\section{Fixed-point annihilation and the first-order Potts transition}

\subsection*{Model and premises}

On each site of a square lattice sits a Potts variable $\sigma_i\in\{1,\dots,q\}$, with energy $-J\sum_{\langle ij\rangle}\delta_{\sigma_i\sigma_j}$, where $J>0$ and the sum runs over nearest-neighbour pairs. Set $K=J/k_BT$ and let $g=\lim_{N\to\infty}N^{-1}\ln Z$ for $N$ sites. The energy per site is $-J\,\partial g/\partial K$, and the latent heat per site is
\begin{equation}
L=J\,\bigl|[\partial g/\partial K]\bigr| ,
\label{eq:latdef}
\end{equation}
where $[\,\cdot\,]$ denotes the jump across the transition at $K_c$. Quantities with continuous $q$ are defined by the flow equations and formulas below.

A real-space transformation replaces blocks of spins by single sites. A block without a dominant Potts state becomes a vacancy, so the flow needs a vacancy field $\psi$, which grows with the vacancy fugacity, beside a thermal field $\phi$, which vanishes on the transition surface. Lengths are divided by $e^{l}$ after a flow time $l$. The premises are as follows.

\begin{enumerate}
\item Near $q=4$ the fields obey
\begin{equation}
\frac{d\psi}{dl}=a(\psi^2+q-4),\qquad
\frac{d\phi}{dl}=\left(\tfrac32+b\psi\right)\phi ,
\label{eq:flow}
\end{equation}
with $a=1/\pi$ and a constant $b$. The number $3/2$ is the thermal exponent of the four-state model.
\item In two dimensions $g(\phi,\psi)=G+e^{-2l}g(\phi(l),\psi(l))$, where $G$ is smooth in the initial fields at finite $l$.
\item For $q>4$ the lattice model at $K_c$ starts at $\psi=-\psi_0<0$. The flow is stopped at a fixed $\psi_1>0$, where the correlation length is $\xi_1$ and $|[\partial g/\partial\phi]|=\Lambda_1$. As $q\to4^+$, the quantities $\psi_0$, $\xi_1$, $\Lambda_1$ and $c=|d\phi/dK|_{K_c}$ have finite nonzero limits.
\end{enumerate}

\subsection*{Merging of the fixed points}

For $q<4$ put $s=\sqrt{4-q}$. On the surface $\phi=0$ the fixed points are $\psi^*=\mp s$. With $\psi=\psi^*+\delta$, the first equation in \eqref{eq:flow} gives, to first order in $\delta$,
\begin{equation}
\frac{d\delta}{dl}=2a\psi^*\delta ,\qquad
y_\psi=2a\psi^*=\mp2a\sqrt{4-q}.
\label{eq:exponents}
\end{equation}
At $\psi^*=-s$ the vacancy field is irrelevant: this is the critical point. At $\psi^*=+s$ it is relevant, which adds a second unstable direction to the thermal one: this is the tricritical point. As $q\to4^-$ the two points approach each other and both exponents tend to zero. At $q=4$ they coincide at $\psi=0$, where the field is marginal.

For $q>4$ put $\varepsilon=q-4$. Then $d\psi/dl\geq a\varepsilon>0$, so no real fixed point is left and every trajectory moves towards larger $\psi$. Direct differentiation confirms the solution
\begin{equation}
\psi(l)=\sqrt\varepsilon\,\tan\!\left[a\sqrt\varepsilon\,(l-l_0)\right],
\end{equation}
where $l_0$ is the time at which $\psi=0$.

\subsection*{Passage time and correlation length}

The time from $-\psi_0$ to $\psi_1$ is
\begin{equation}
l_*=\int_{-\psi_0}^{\psi_1}\frac{d\psi}{a(\psi^2+\varepsilon)}
=\frac{1}{a\sqrt\varepsilon}\left[\arctan\frac{\psi_1}{\sqrt\varepsilon}
+\arctan\frac{\psi_0}{\sqrt\varepsilon}\right].
\end{equation}
For $x>0$, $\arctan(x/\sqrt\varepsilon)=\pi/2-\arctan(\sqrt\varepsilon/x)$, hence
\begin{equation}
l_*=\frac{\pi}{a\sqrt\varepsilon}
-\frac{1}{a\sqrt\varepsilon}\left[\arctan\frac{\sqrt\varepsilon}{\psi_1}
+\arctan\frac{\sqrt\varepsilon}{\psi_0}\right].
\label{eq:time}
\end{equation}
Because $\arctan(u)/u\to1$ as $u\to0$, the second term tends to the finite value $-(1/\psi_1+1/\psi_0)/a$, with $\psi_0$ at its limit. The correlation length at the transition is $\xi=\xi_1e^{l_*}$. With $a=1/\pi$,
\begin{equation}
\xi\sim C_\xi\exp\!\left(\frac{\pi^2}{\sqrt{q-4}}\right),\qquad q\to4^+,
\label{eq:xi}
\end{equation}
where $C_\xi$ is a finite nonzero constant.

\subsection*{Latent heat from the flow}

Integrating the thermal equation up to $l_*$ gives
\begin{equation}
\ln\frac{\phi(l_*)}{\phi(0)}=\frac32l_*+b\int_{-\psi_0}^{\psi_1}
\frac{\psi\,d\psi}{a(\psi^2+\varepsilon)}
=\frac32l_*+\frac{b}{2a}\ln\frac{\psi_1^2+\varepsilon}{\psi_0^2+\varepsilon}.
\end{equation}
The smooth term $G$ has no jump. Differentiating the free-energy relation with respect to the initial $\phi$ therefore yields
\begin{equation}
\left|\left[\frac{\partial g}{\partial\phi}\right]\right|
=e^{-2l_*}\frac{\phi(l_*)}{\phi(0)}\Lambda_1
=e^{-l_*/2}\left(\frac{\psi_1^2+\varepsilon}{\psi_0^2+\varepsilon}\right)^{b/2a}\Lambda_1 .
\label{eq:jump}
\end{equation}
The initial $\psi$ may also depend on $K$. This adds nothing to the jump: $g$ is continuous across $\phi=0$ at every $\psi$, so its derivative along that surface is continuous too. Thus $L=Jc\,|[\partial g/\partial\phi]|$. The bracket in \eqref{eq:jump} has a finite nonzero limit, and $e^{-l_*/2}=(\xi/\xi_1)^{-1/2}$, so
\begin{equation}
L\sim C_L\,\xi^{-1/2}\propto
\exp\!\left(-\frac{\pi^2}{2\sqrt{q-4}}\right),\qquad q\to4^+ .
\label{eq:lrg}
\end{equation}
The latent heat is nonzero above $q=4$ and vanishes with all its derivatives as $q\to4^+$ in this leading form. The flow fixes the exponential, while the amplitude depends on the end points.

\subsection*{Comparison with Baxter's latent heat}

For the square-lattice model defined above with $q>4$, Baxter's exact result is
\begin{equation}
\frac{L}{J}=2\left(1+\frac1{\sqrt q}\right)\tanh\frac\Theta2
\prod_{n=1}^{\infty}\tanh^2(n\Theta),\qquad 2\cosh\Theta=\sqrt q,\quad\Theta>0 .
\label{eq:baxter}
\end{equation}
Since $q-4=4\cosh^2\Theta-4$, one has $\sqrt{q-4}=2\sinh\Theta$, and $\Theta\to0$ as $q\to4^+$.

To find this limit, set $p=e^{-2\Theta}$, so that $\tanh(n\Theta)=(1-p^n)/(1+p^n)$. Euler's identity $\prod(1+p^n)=\prod(1-p^{2n-1})^{-1}$ and Jacobi's triple product, both valid for $|p|<1$, give
\begin{equation}
\prod_{n=1}^{\infty}\frac{1-p^n}{1+p^n}
=\prod_{n=1}^{\infty}(1-p^{2n})(1-p^{2n-1})^2
=\sum_{m=-\infty}^{\infty}(-1)^mp^{m^2}.
\end{equation}
Write $(-1)^m=e^{i\pi m}$ and apply Poisson summation to the Gaussian:
\begin{equation}
\sum_{m=-\infty}^{\infty}(-1)^me^{-2\Theta m^2}
=\sqrt{\frac{\pi}{2\Theta}}\sum_{k=-\infty}^{\infty}
e^{-\pi^2(2k+1)^2/(8\Theta)} .
\end{equation}
The terms $k$ and $-k-1$ are equal. Taking out the factor with $k=0$ and squaring,
\begin{equation}
\prod_{n=1}^{\infty}\tanh^2(n\Theta)
=\frac{2\pi}{\Theta}e^{-\pi^2/(4\Theta)}S^2,\qquad
S=\sum_{k=0}^{\infty}e^{-\pi^2k(k+1)/(2\Theta)} .
\label{eq:resum}
\end{equation}
As $\Theta\to0$, $S\to1$, $2\tanh(\Theta/2)/\Theta\to1$ and $1+q^{-1/2}\to3/2$. Also $1/\Theta-1/\sinh\Theta\to0$, so $\pi^2/(4\Theta)$ may be replaced in the exponent by $\pi^2/(4\sinh\Theta)=\pi^2/(2\sqrt{q-4})$. Therefore
\begin{equation}
\frac{L}{J}\sim\frac{L_{\rm as}}{J}=3\pi
\exp\!\left(-\frac{\pi^2}{2\sqrt{q-4}}\right),\qquad q\to4^+ .
\label{eq:as}
\end{equation}
This has the exponential of \eqref{eq:lrg} and supplies its amplitude. For general $a$ the flow would give $\exp[-\pi/(2a\sqrt{q-4})]$; equality with \eqref{eq:as} requires $a=1/\pi$, in agreement with the premise.

How closely does the asymptotic form follow the exact latent heat as $q$ moves away from 4? Plotted against continuous $q$, with energies in units of $J$, both \eqref{eq:baxter}, with its product truncated after 40 factors, and \eqref{eq:as} are almost flat just above $q=4$. The asymptotic curve then rises faster, and the gap between the two widens up to $q=10$.

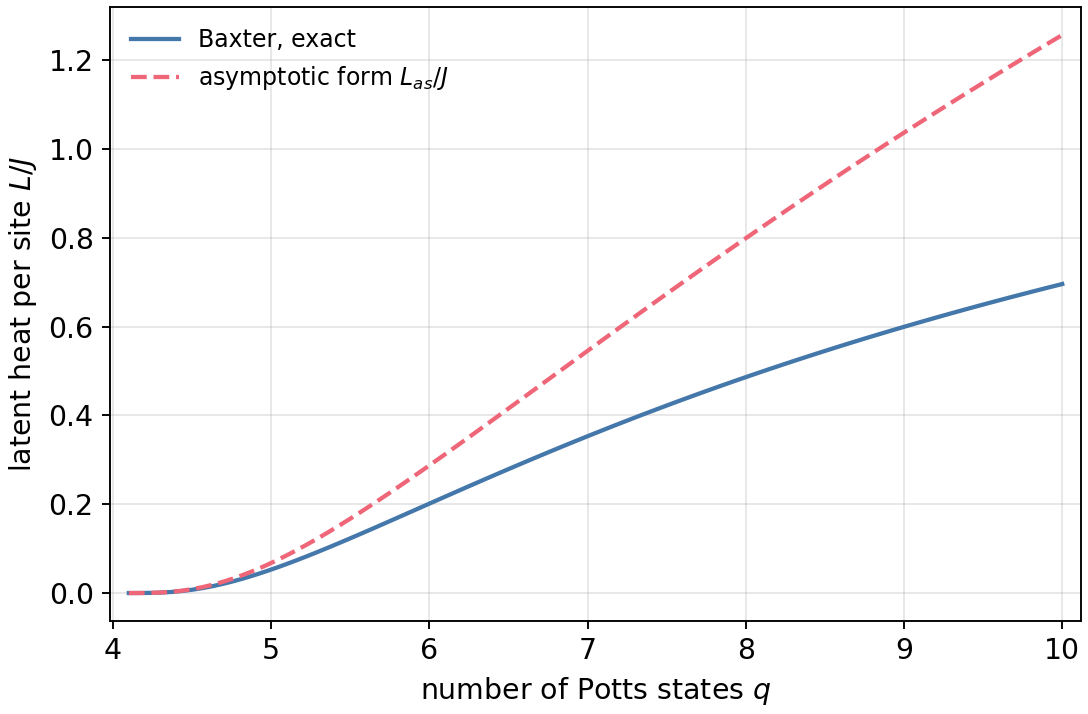

\subsection*{Numerical illustration: $q=6$ to $10$}

The table compares \eqref{eq:baxter}, with the product truncated after 40 factors, with the asymptotic form \eqref{eq:as}. The second column is the exponential factor in \eqref{eq:xi}, without the constant $C_\xi$.

\begin{center}
\begin{tabular}{ccccc}
$q$ & $e^{\pi^2/\sqrt{q-4}}$ & $L/J$ (Baxter) & $L_{\rm as}/J$ & $L/L_{\rm as}$\\
\hline
6 & 1070 & 0.201 & 0.288 & 0.700\\
7 & 298 & 0.353 & 0.546 & 0.647\\
8 & 139 & 0.486 & 0.799 & 0.609\\
9 & 82.6 & 0.600 & 1.04 & 0.578\\
10 & 56.2 & 0.696 & 1.26 & 0.554
\end{tabular}
\end{center}

The asymptotic form lies above the exact latent heat in every row, and the ratio $L/L_{\rm as}$ falls as $q$ grows. Equations \eqref{eq:baxter}, \eqref{eq:resum} and \eqref{eq:as} resolve this ratio into factors:
\begin{equation}
\frac{L}{L_{\rm as}}=
\frac{2(1+q^{-1/2})}{3}\;
\frac{2\tanh(\Theta/2)}{\Theta}\;
\exp\!\left[\frac{\pi^2}{2\sqrt{q-4}}-\frac{\pi^2}{4\Theta}\right]S^2 .
\end{equation}
At $q=10$ the first three factors are 0.877, 0.920 and 0.686. The third is the smallest, so the largest single contribution to the difference comes from replacing $\Theta$ by $\sinh\Theta=\sqrt{q-4}/2$ in the exponent. A comparison free of the amplitude is the quotient $L(q=6)/L(q=10)$: Baxter's formula gives 0.289, and the exponential from the flow gives 0.229.